Ask people what screening does to the Hartree-Fock velocity of the electron gas, and many will say that it rounds off the singularity, leaving a finite peak at the Fermi surface. That is worth checking across the whole band. Here is the paramagnetic gas at $r_s=4$, with static exchange through $4\pi/(q^2+\kappa^2)$. The velocity $d\varepsilon/dk$ is divided by its free value $k$, and $k_F$ is the Fermi wavenumber.

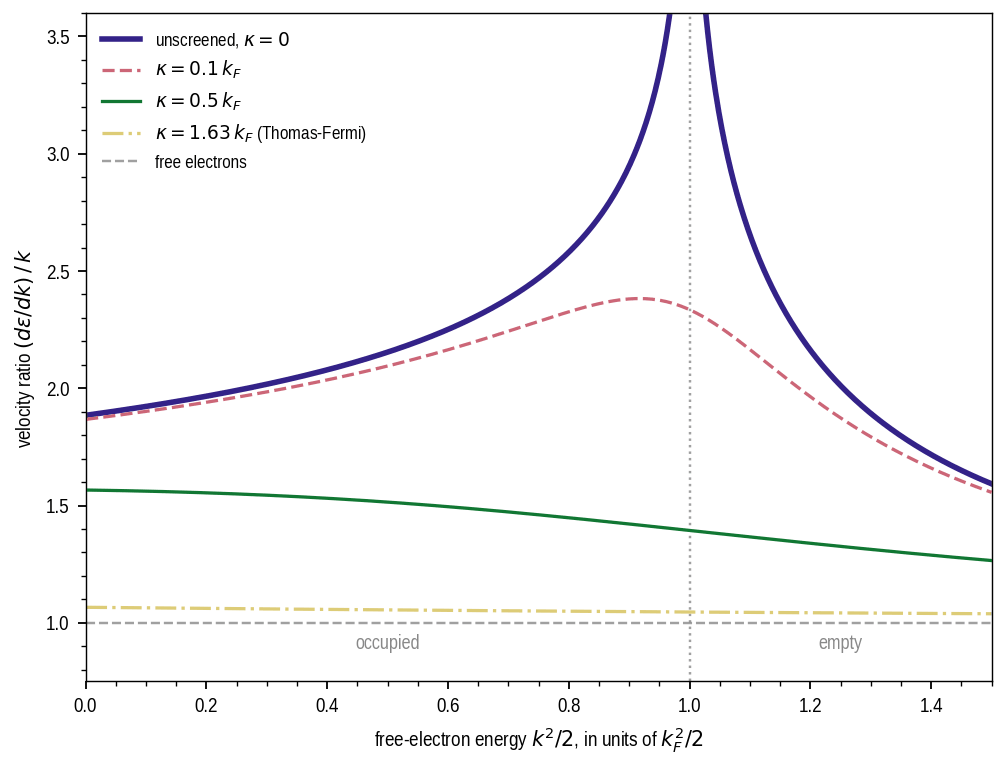

Start with the dashed salmon curve. The divergence has gone, and the maximum has already slipped off the dotted line, into the occupied side. Now follow the green curve from the left edge to the dotted line. Where is exchange speeding up the electrons most, relative to free ones? The Fermi surface has lost its privilege altogether.

The reason is which momentum transfers each end of the band can feel. A state at $k_F$ draws on everything from $q=0$ to $2k_F$, and screening strips out the small $q$ that made its velocity large. At the band bottom, every point of the Fermi surface is a distance $k_F$ away. The velocity ratio there depends only on how steeply the interaction falls at $q=k_F$, so its excess over one scales as $(1+\kappa^2/k_F^2)^{-2}$.

Test that at the left edge. Measure the heights of the blue and green curves above the grey line, and divide green by blue. The prediction is $1/1.25^2=0.64$. Try the same division at the dotted line: the blue height is infinite, so the quotient is zero.

So screening does more than cap a peak: it reverses which end of the occupied band is enhanced more. The yellow curve, with the gas's own Thomas-Fermi $\kappa$, keeps that reversed order, but only just above one. Don't take that small excess as a prediction: with dynamic screening, in $G_0W_0$, the Fermi velocity comes out at about 0.96 of the free value.